# How much of the voltage does the diffuse layer get?

**Student:** Let $U = E - E_{\mathrm{pzc}}$ be the potential measured from the point of zero charge, and $\sigma$ the charge per area on the electrode. The integral capacitance is $K = \sigma/U$, so the differential one is
$$C = \frac{d\sigma}{dU} = K + U\frac{dK}{dU}.$$
At fixed temperature and composition the Lippmann equation is $d\gamma = -\sigma\,dE$. Hence the tension falls by
$$W = \gamma_{\mathrm{pzc}} - \gamma = \int_0^U \sigma\,dU' = \int_0^U dU'\int_0^{U'} C\,dU''.$$
For a Gouy–Chapman layer of a 1:1 salt, with $n_0$ ions of each kind per volume, $y = e\phi_0/kT$ and $\kappa^2 = 2n_0e^2/(\varepsilon\varepsilon_0 kT)$,
$$K = \varepsilon\varepsilon_0\kappa\,\frac{\sinh(y/2)}{y/2}, \qquad W = \frac{8n_0kT}{\kappa}\left[\cosh\frac y2 - 1\right].$$
Which assumption should I attack?

**Lecturer:** The one that lets you put $\phi_0 = U$. Your first two lines hold for any interface that obeys the Lippmann equation. The last line concerns $\phi_0$, the potential where the diffuse layer begins, relative to the bulk solution. Setting it equal to $U$ gives the diffuse layer the whole applied voltage.

**Student:** Is that so bad? Give me a case.

**Lecturer:** Take a model titanium nitride film as the electrode of an on-chip capacitor. No charge crosses its interface, and no potential drops inside the film. It stands in 1 M Na₂SO₄ at 298 K and is charged to $U = +$0.5 V. I treat the salt as fully dissociated into point ions, in a solvent with an assumed relative permittivity of 80.

**Student:** Then my formula is already wrong. Sodium sulfate is not a 1:1 salt.

**Lecturer:** Correct, so we redo the diffuse layer first. Let $n$ be the number of formula units per volume in the bulk. There are $2n$ cations of charge $+1$ and $n$ anions of charge $-2$ per volume, so $\kappa^2 = 6ne^2/(\varepsilon\varepsilon_0kT)$. With $y = e\phi/kT$ and $x$ the distance into the solution, the Poisson–Boltzmann equation reads
$$\frac{d^2y}{dx^2} = \frac{\kappa^2}{3}\left(e^{2y} - e^{-y}\right).$$
Multiply by $2\,dy/dx$ and integrate from the bulk, where $y$ and its slope vanish:
$$\left(\frac{dy}{dx}\right)^2 = \frac{\kappa^2}{3}\left(e^{2y} + 2e^{-y} - 3\right) = \frac{\kappa^2}{3}(e^y-1)^2(1+2e^{-y}).$$
The potential decays towards the bulk, so $dy/dx = -\kappa s(y)$, and Gauss's law gives the charge:
$$\sigma_d(\phi) = \varepsilon\varepsilon_0\kappa\,\frac{kT}{e}\,s(y), \qquad s(y) = (e^y-1)\sqrt{\frac{1+2e^{-y}}{3}}.$$

**Student:** And the free energy? That square root looks unpleasant to integrate.

**Lecturer:** It has a closed form. Differentiate $g$ below and you recover $s$:
$$G(\phi) = \int_0^{\phi}\sigma_d\,d\phi' = \varepsilon\varepsilon_0\kappa\left(\frac{kT}{e}\right)^2 g(y), \qquad g(y) = (e^y+2)\sqrt{\frac{1+2e^{-y}}{3}} - 3.$$
The differential capacitance of the diffuse layer is
$$C_d = \frac{d\sigma_d}{d\phi} = \varepsilon\varepsilon_0\kappa\,\frac{e^y+1+e^{-y}}{\sqrt{3(1+2e^{-y})}}.$$

**Student:** Fine. Now put the whole voltage in.

**Lecturer:** Then $y = $ 19.5, and the lowering of tension is $G(U) = $ 4.35 × 10⁵ J/m². The anion density at the surface is $ne^{2y}$, which leaves each anion a cube of edge 2.73 × 10⁻⁶ nm. That is shorter than the Bohr radius, 0.0529 nm.

**Student:** So no real sulfate ion fits. What is the least you can change?

**Lecturer:** Give the ions a distance of closest approach. Between the electrode and the plane of closest approach there is then a compact layer without ionic charge. I take it as a linear dielectric with a constant capacitance per area $C_H$. Beyond the plane, the ions remain points. The same $\sigma$ produces the field on both sides, so
$$U = \phi_d + \frac{\sigma}{C_H}, \qquad \sigma = \sigma_d(\phi_d),$$
where $\phi_d$ is the potential at the plane. Your assumption is the limit $C_H \to \infty$.

**Student:** Does the free energy still follow from your $G$, or must I integrate everything again?

**Lecturer:** Put $dU = d\phi_d + d\sigma/C_H$ into the integral for $W$:
$$W(U) = G(\phi_d) + \frac{\sigma^2}{2C_H}.$$
There is a more useful way to say this. For a fixed $U$, consider a trial potential $\phi$ and the function
$$F(\phi) = G(\phi) + \tfrac12 C_H(U-\phi)^2.$$
Its slope is $\sigma_d(\phi) - C_H(U-\phi)$, which vanishes at $\phi = \phi_d$. Its second derivative is $C_d + C_H$, which is positive. So $W(U)$ is the minimum of $F$.

**Student:** What does the minimum buy me?

**Lecturer:** Two bounds. The trial value $\phi = U$ gives $W < G(U)$ for $U \neq 0$, so the compact layer reduces the lowering of tension. The trial value $\phi = 0$ gives $W < \tfrac12C_HU^2$.

**Student:** I asked for a correction, though, not a bound.

**Lecturer:** Start from your limit. For large $C_H$, write $\phi = U - \eta$ with small $\eta$. To leading order
$$F \approx G(U) - \sigma_d(U)\,\eta + \tfrac12C_H\eta^2.$$
The minimum lies at $\eta = \sigma_d(U)/C_H$, and therefore
$$W \approx G(U) - \frac{\sigma_d(U)^2}{2C_H}.$$
Differentiate with respect to $U$ to get the charge, then divide by $U$:
$$K \approx \frac{\sigma_d(U)}{U}\left[1 - \frac{C_d(U)}{C_H}\right].$$
That is the first correction.

**Student:** You dropped a term $\tfrac12C_d\eta^2$ from the expansion of $G$.

**Lecturer:** I did. Its ratio to the term I kept is $C_d/C_H$, so the expansion asks for $C_d(U) \ll C_H$. Now test that in our case. Let the compact layer have an assumed capacitance of 20 µF/cm². The formula then gives $C_d(U)/C_H = $ 3.30 × 10⁹.

**Student:** So your first correction is useless here.

**Lecturer:** As a number, yes. It makes $K$ negative, while the series relation gives a positive $K$. A smaller positive voltage would not rescue it. For $y \ge 0$ we have $e^y + e^{-y} \ge 2$ and $1 + 2e^{-y} \le 3$, so $C_d \ge \varepsilon\varepsilon_0\kappa$. In this solution $\varepsilon\varepsilon_0\kappa$ is 400 µF/cm², which is 20.0 times $C_H$. The expansion has started from the wrong end.

**Student:** Then start from the other end.

**Lecturer:** Give the compact layer the whole voltage first, and let the diffuse layer be the correction. Near $\phi = 0$, $G \approx \tfrac12\varepsilon\varepsilon_0\kappa\phi^2$. Minimising $F$ with this $G$ gives
$$W \approx \frac{U^2}{2}\,\frac{C_H\,\varepsilon\varepsilon_0\kappa}{C_H+\varepsilon\varepsilon_0\kappa},$$
two constant capacitances in series. The value is 23.8 mJ/m².

**Student:** That uses a linear diffuse layer. I want the nonlinear one.

**Lecturer:** Then solve
$$s(y_d) = \frac{C_H}{\varepsilon\varepsilon_0\kappa}\left(\frac{eU}{kT} - y_d\right), \qquad y_d = \frac{e\phi_d}{kT},$$
numerically. I have done it for both signs of the voltage.

| Quantity | $U = +$0.5 V | $U = -$0.5 V |
|---|---|---|
| $\phi_d$ (mV) | 19.9 | −25.6 |
| $\sigma$ (µC/cm²) | 9.60 | −9.49 |
| $K$ (µF/cm²) | 19.2 | 19.0 |
| $W$ (mJ/m²) | 23.9 | 23.7 |

For the positive voltage, the linear estimate of $W$ agrees with the nonlinear result to within one percent.

**Student:** So how large is the correction to the original claim?

**Lecturer:** At the positive voltage, giving everything to the diffuse layer overstates the lowering of tension by a factor of 1.82 × 10⁷. It overstates the integral capacitance by a factor of 1.76 × 10⁸. With the compact layer present, the diffuse layer receives 3.98 percent of the applied voltage.

The two curves draw apart as the positive voltage rises: $G(U)$, which gives the diffuse layer everything, climbs by many orders of magnitude above $W(U)$, the result with the compact layer. Both are drawn on a logarithmic scale for 1 M Na₂SO₄ at 298 K with $\varepsilon = $ 80, and $C_H$ is held at 20 µF/cm² in $W(U)$.

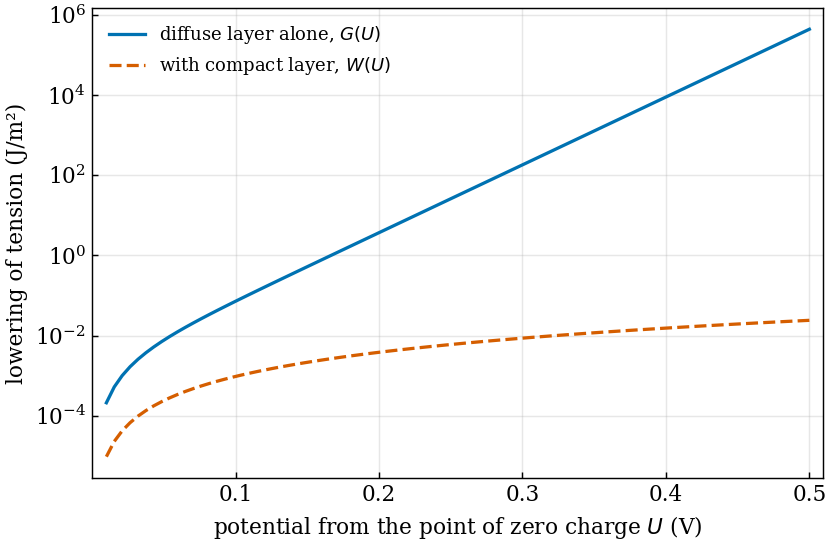

**Student:** Do my first two formulas survive?

**Lecturer:** They do, because they never used $\phi_0 = U$. The series relation gives
$$\frac1K = \frac{\phi_d}{\sigma} + \frac1{C_H}, \qquad \frac1C = \frac1{C_d(\phi_d)} + \frac1{C_H},$$
and these two still satisfy $C = K + U\,dK/dU$. At the positive voltage $C$ is 19.4 µF/cm², slightly above $K$.

**Student:** Why is $W$ smaller for the negative voltage? You used the same $C_H$ for both.

**Lecturer:** The difference comes from the ions' charges. For $y > 0$,
$$3\left[s(y)^2 - s(-y)^2\right] = 4\sinh y\,(\cosh y - 1) > 0.$$
At equal size of the potential, the side that gathers divalent anions stores more charge. Hence $G(\phi) > G(-\phi)$ for $\phi > 0$, and the minimum of $F$ is higher at $+U$ than at $-U$.

**Student:** One last objection. You assumed $C_H$. Perhaps your answer is just your assumption.

**Lecturer:** Largely, and we can say how largely. At the minimum, a small shift in $\phi$ does not change $F$ to first order. So when $C_H$ varies at fixed $U$, the explicit dependence alone counts:
$$\frac{\partial W}{\partial C_H} = \tfrac12(U-\phi_d)^2, \qquad \frac{\partial\ln W}{\partial\ln C_H} = \frac{\sigma^2/(2C_H)}{W}.$$
The right-hand side is the compact layer's share of $W$, here 0.963. A one percent change in $C_H$ therefore changes $W$ by about 0.963 percent. The tabulated values belong to this model and its assumed $C_H$. The bound $W < \tfrac12C_HU^2$ holds for any positive constant $C_H$ and any nonzero $U$ under the same premises.